## Small-signal output admittance with thermal feedback

A high-electron-mobility transistor on sapphire carries a drain current $I$ at a drain-source voltage $V$. The gate-source voltage is held fixed and the gate current is zero. The drain current counts as positive when it flows into the drain, and the drain voltage is measured from the source. The current follows voltage and channel temperature without delay, $I=I(V,T)$, so charge trapping and displacement currents lie outside the model. Two slopes describe the operating point:

$$g=\left(\frac{\partial I}{\partial V}\right)_T,\qquad h=\left(\frac{\partial I}{\partial T}\right)_V .\tag{1}$$

The electrical power $P=IV$ is released as heat with a fixed spatial distribution. The surroundings stay at a constant temperature. Small changes of power and channel temperature are connected by a linear thermal response. With the time factor $e^{j\omega t}$, a power amplitude $\hat p$ causes a temperature amplitude

$$\hat\theta=Z(\omega)\,\hat p ,\tag{2}$$

which defines the thermal impedance $Z$, in K/W. The output admittance $y=\hat\imath/\hat v$ is then

$$\boxed{\,y(\omega)=\frac{g+h\,Z(\omega)\,I}{1-h\,Z(\omega)\,V}\,}\tag{3}$$

where $I$ and $V$ are the values at the operating point. If $Z\to0$ at high frequency, $y\to g$.

### First derivation: elimination of the temperature amplitude

Let the drain voltage be $V+v(t)$, the current $I+i(t)$ and the channel temperature $T+\theta(t)$. To first order, the current law gives

$$i=g\,v+h\,\theta .\tag{4}$$

The change in power is

$$(I+i)(V+v)-IV=V\,i+I\,v+i\,v .$$

The product $iv$ is of second order and drops out of the linear theory. The first-order power is therefore

$$p=V\,i+I\,v .\tag{5}$$

The term $Iv$ is the heating by the applied voltage change at constant current. The term $Vi$ is the heating by the current change, and it closes the feedback loop, because $i$ itself depends on $\theta$.

For amplitudes at angular frequency $\omega$, equations (2) and (5) give

$$\hat\theta=Z\,(V\hat\imath+I\hat v).$$

Insertion in (4) yields

$$\hat\imath=g\hat v+hZV\hat\imath+hZI\hat v .$$

The terms with $\hat\imath$ are collected on the left:

$$(1-hZV)\,\hat\imath=(g+hZI)\,\hat v .$$

Division by $(1-hZV)\hat v$, with $1-hZV\neq0$, gives (3).

The static limit can be checked on a current law that is solved without linearisation. Let $\theta_s$ be the temperature rise above the surroundings and $R$ the static thermal resistance, and take

$$I=J(V)\,(1-a\theta_s),\qquad \theta_s=RIV,\qquad J(V)=I_0(1+\lambda V),$$

with constants $I_0$, $\lambda$ and $a$. Elimination of $\theta_s$ gives the static characteristic

$$I=\frac{J}{1+aRVJ},\qquad \frac{dI}{dV}=\frac{J'-aRJ^2}{(1+aRVJ)^2}.$$

For the same law, $1-a\theta_s=I/J=1/(1+aRVJ)$, and hence

$$g=\frac{J'}{1+aRVJ},\qquad h=-aJ .$$

The numerator of (3) becomes $(J'-aRJ^2)/(1+aRVJ)$ and its denominator $1+aRVJ$. Their quotient is the slope of the static characteristic.

### Second derivation: natural motions at fixed voltage and at fixed current

This route finds the poles and zeros of the admittance from the free thermal motions of the biased transistor. The thermal system is described in time by $n$ modes with amplitudes $u_k$, distinct decay rates $\gamma_k>0$ and nonzero real couplings $\beta_k$:

$$\dot u_k=-\gamma_k u_k+\beta_k\,p,\qquad \theta=\sum_{k=1}^{n}\beta_k u_k .\tag{6}$$

In matrix form, $\Gamma=\mathrm{diag}(\gamma_1,\dots,\gamma_n)$ and $\theta=\beta^{\mathsf T}u$. The device obeys the linear laws $i=gv+h\theta$ and $p=Vi+Iv$, with $g\ne0$, $h\neq0$ and $I+gV\neq0$.

**Voltage as the drive.** Elimination of $i$ from the power gives $p=(I+gV)v+hV\theta$. The modes then obey

$$\dot u=-M_Vu+(I+gV)\beta\,v,\qquad M_V=\Gamma-hV\,\beta\beta^{\mathsf T}.\tag{7}$$

At fixed voltage, $v=0$, a free motion $u\,e^{st}$ requires $D(s)=0$, where

$$D(s)=\det(s+M_V).$$

**Current as the drive.** Now $v=(i-h\theta)/g$, so that $p=(V+I/g)\,i-(hI/g)\theta$ and

$$\dot u=-M_Iu+\left(V+\frac Ig\right)\beta\,i,\qquad M_I=\Gamma+\frac{hI}{g}\,\beta\beta^{\mathsf T}.\tag{8}$$

At fixed current, $i=0$, a free motion requires $N(s)=0$, where

$$N(s)=\det(s+M_I).$$

**The free motions are distinct.** Both matrices have the form $M=\Gamma+\kappa\beta\beta^{\mathsf T}$ with real $\kappa$. They are real and symmetric, so each has $n$ real eigenvalues, counted with multiplicity, and a complete set of eigenvectors.

Suppose that an eigenvector $u$ with eigenvalue $\mu$ had $\beta^{\mathsf T}u=0$. Then $\Gamma u=\mu u$. Since the $\gamma_k$ are distinct, $u$ would have a single nonzero component, and $\beta^{\mathsf T}u=0$ would make the corresponding $\beta_k$ vanish. This contradicts the premise, so $\beta^{\mathsf T}u\neq0$ for every eigenvector.

Two independent eigenvectors with the same eigenvalue could be combined into one with $\beta^{\mathsf T}u=0$. Hence all $n$ eigenvalues are distinct.

The two matrices also have no common eigenvalue. Let $u$ belong to $M_I$ and $w$ to $M_V$, both with eigenvalue $\mu$, and let $\kappa_I=hI/g$ and $\kappa_V=-hV$. Then

$$w^{\mathsf T}(\Gamma-\mu)u=-\kappa_I(\beta^{\mathsf T}w)(\beta^{\mathsf T}u)=-\kappa_V(\beta^{\mathsf T}w)(\beta^{\mathsf T}u).$$

Since both scalar products are nonzero, this requires $\kappa_I=\kappa_V$, or $h(I+gV)=0$, which the premises exclude. So $N$ and $D$ have no common root.

**Poles and the high-frequency value.** For a drive $\hat v e^{st}$, with $D(s)\neq0$, equation (7) has one exponential solution with the same time factor. It gives

$$y(s)=g+h(I+gV)\,\beta^{\mathsf T}(s+M_V)^{-1}\beta .\tag{9}$$

By Cramer's rule, the last factor is a polynomial of degree at most $n-1$ divided by $D(s)$. Therefore $y=Q(s)/D(s)$, where $Q$ has degree $n$ and leading coefficient $g$.

**Zeros.** Let $s_0$ be a root of $N$. The free motion at fixed current has $\hat\imath=0$ and $\hat v=-h\,\beta^{\mathsf T}u/g\neq0$. The same motion satisfies (7) with this voltage as its drive. As $D(s_0)\neq0$, it is the one exponential response to that voltage, and its current is zero. Hence $y(s_0)=0$ and $Q(s_0)=0$.

The polynomial $N$ has $n$ distinct roots and leading coefficient 1. All are roots of $Q$, whose degree is $n$ and whose leading coefficient is $g$. Consequently $Q=gN$, and

$$y(s)=g\,\frac{N(s)}{D(s)} .\tag{10}$$

**Return to the thermal impedance.** The matrix determinant lemma gives, for $s\neq-\gamma_k$,

$$\det(s+\Gamma+\kappa\beta\beta^{\mathsf T})=\prod_k(s+\gamma_k)\left[1+\kappa\sum_k\frac{\beta_k^2}{s+\gamma_k}\right].\tag{11}$$

For a prescribed power $\hat p e^{st}$, equation (6) gives $\hat u_k=\beta_k\hat p/(s+\gamma_k)$. The sum in (11) is therefore the thermal impedance:

$$Z(s)=\sum_k\frac{\beta_k^2}{s+\gamma_k}=\sum_k\frac{R_k}{1+s\tau_k},\qquad \tau_k=\frac1{\gamma_k},\quad R_k=\beta_k^2\tau_k .\tag{12}$$

The common product cancels in (10), and

$$y(s)=g\,\frac{1+(hI/g)Z(s)}{1-hVZ(s)}=\frac{g+hZ(s)I}{1-hZ(s)V}.$$

At $s=j\omega$ this is (3), with $Z(\omega)$ standing for $Z(s=j\omega)$.

For a single mode with resistance $R$ and time constant $\tau$, the response to a small voltage step $v$ at $t=0$ shows the same result in time. With $q=(1-hRV)/\tau>0$ and $\theta(0)=0$,

$$\frac{i(t)}{v}=g+\frac{hR(I+gV)}{1-hRV}\left(1-e^{-qt}\right).$$

The current starts with the isothermal slope $g$ and ends with the static slope. Multiplication of its Laplace transform by $s$ gives $g+hR(I+gV)/(1+s\tau-hRV)$, which equals (3) for $Z=R/(1+s\tau)$.

### What each route assumes

Both routes use the instantaneous law $I(V,T)$ with one scalar temperature, a fixed gate voltage, zero gate current, and the conversion of all the power $IV$ into heat with a fixed distribution. Both keep first-order terms alone. They differ in what they require of the thermal system and in what they deliver.

| | Elimination of amplitudes | Natural motions |
|---|---|---|
| Thermal system | any linear, time-independent response with an impedance $Z(\omega)$ | $n$ modes with distinct positive rates |
| Heating and reading | may have different spatial weights | the same nonzero coupling $\beta_k$ for both |
| Device slopes | $g=0$ and $h=0$ are allowed | $g\ne0$, $h\ne0$, $I+gV\neq0$ |
| Condition at the frequency | $1-hZV\neq0$ | $D(j\omega)\neq0$ |
| Additional output | none about free motions | decay or growth rates at fixed voltage and fixed current |

The first route treats a sinusoidal state as given. For that state to be reached after the drive is switched on, the free motions at fixed voltage must decay. The second route supplies a sufficient condition. For $h<0$ and $V>0$, the matrix $M_V$ is the sum of a positive definite and a positive semidefinite matrix, so its eigenvalues are positive and every such motion decays.

### Frequency dependence and sign

Let $h<0$ and $g,I,V>0$. Let $q_k>0$ be the eigenvalues of $M_V$ and $c_k$ the components of $\beta$ along its orthonormal eigenvectors. Equation (9) becomes

$$y(j\omega)=g-|h|(I+gV)\sum_k\frac{c_k^2\,(q_k-j\omega)}{q_k^2+\omega^2}.\tag{13}$$

Two consequences follow for $\omega>0$. The real part rises monotonically with frequency from the static value towards $g$. The imaginary part is positive, so the thermal feedback looks capacitive at the drain although the model contains no electrical capacitance.

The static conductance is negative if

$$|h|\,I\,Z(0)>g .\tag{14}$$

In that case (11) at $s=0$ gives $\det M_I<0$, so $M_I$ has at least one negative eigenvalue. On the subspace $\beta^{\mathsf T}u=0$, of dimension $n-1$, the form $u^{\mathsf T}M_Iu=u^{\mathsf T}\Gamma u$ is positive, so there is at most one. The operating point then has one growing thermal motion when the drain current is held fixed, while it is stable when the drain voltage is held fixed.

### A model transistor on sapphire from 10 Hz to 10 MHz

The operating point is $I=$ 60 mA and $V=$ 15 V. The assumed slopes are $g=$ 0.5 mS and $|h|=$ 0.1 mA/K, with $h$ negative. Three thermal modes represent the path of the heat.

The resistance of the slowest mode is set equal to that of steady conduction through sapphire. The sapphire fills a half-space with an insulated top face, outside a hemisphere of assumed radius $r_0=$ 0.06 mm, and its far region is at constant temperature. With the compiled thermal conductivity $k=$ 30 W/(m K) at 300 K (Toher 2017), taken as constant,

$$R_3=\int_{r_0}^{\infty}\frac{dr}{2\pi k r^2}=\frac{1}{2\pi k r_0},$$

which is 88.4 K/W. Its time constant is an assumed 1 ms. The two faster modes have assumed resistances of 15 K/W and 40 K/W, with assumed time constants of 200 ns and 0.02 ms.

The total thermal resistance is $Z(0)=$ 143 K/W. If the thermal network is linear from zero power upwards, the channel is 129 K above its surroundings. Equations (12) and (3) give the following values.

| Frequency | Re $Z$ (K/W) | Im $Z$ (K/W) | Re $y$ (mS) | Im $y$ (mS) |
|---|---|---|---|---|
| 10 Hz | 143 | −5.58 | −0.295 | 0.0255 |
| 1 kHz | 56.6 | −18.7 | 0.145 | 0.107 |
| 100 kHz | 15.0 | −5.16 | 0.401 | 0.0333 |
| 10 MHz | 0.0944 | −1.22 | 0.499 | 0.00823 |

The static conductance of the model is −0.297 mS. It is negative, in accord with (14). Since the real part rises monotonically, it changes sign at one frequency, 246 Hz. At fixed drain current, the growing motion has a time constant of 0.510 ms.

Insertion of the three-mode impedance (12) into (3) gives the real and imaginary parts of $y$ plotted here against frequency, with $I=$ 60 mA, $V=$ 15 V and the slopes and thermal modes held at the values above. The real part climbs in three steps from its negative static value through zero towards $g$. The imaginary part stays positive and has a maximum at each step.

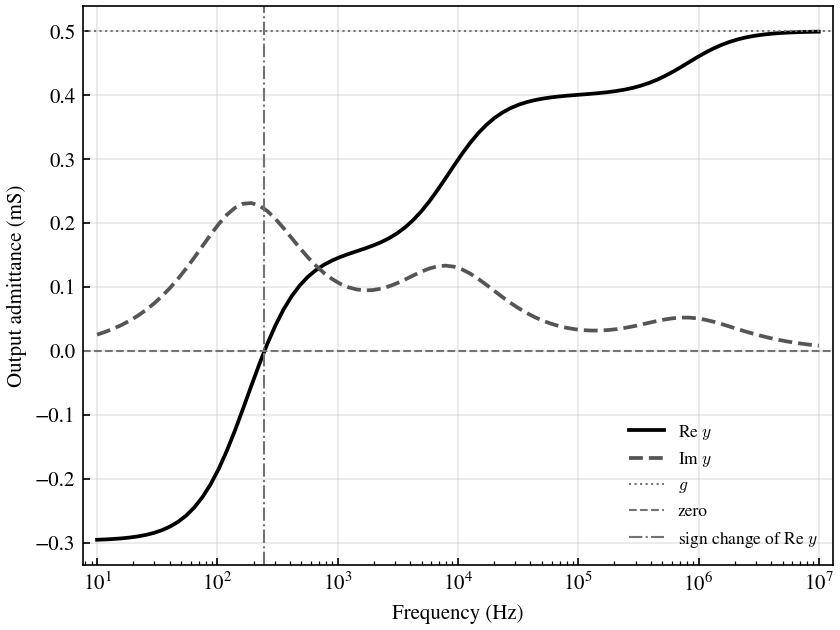

Equation (3) can also be solved for the thermal impedance:

$$hZ=\frac{y-g}{I+yV}.\tag{15}$$

The denominator equals $(I+gV)/(1-hZV)$ and is nonzero under the premises of (13). A measured admittance thus gives the product $hZ$ once $g$ is known; $Z$ itself requires a separate value of $h$.

If the complex admittance $y_{\mathrm{top}}$ at the highest frequency replaces $g$ in (15), the relative error of $hZ$ is $(g-y_{\mathrm{top}})/(y-g)$. For the model at 10 Hz, with $y_{\mathrm{top}}$ taken at 10 MHz, its modulus is 1.0 %. This error is the part of the thermal feedback that remains at the upper end of the frequency range.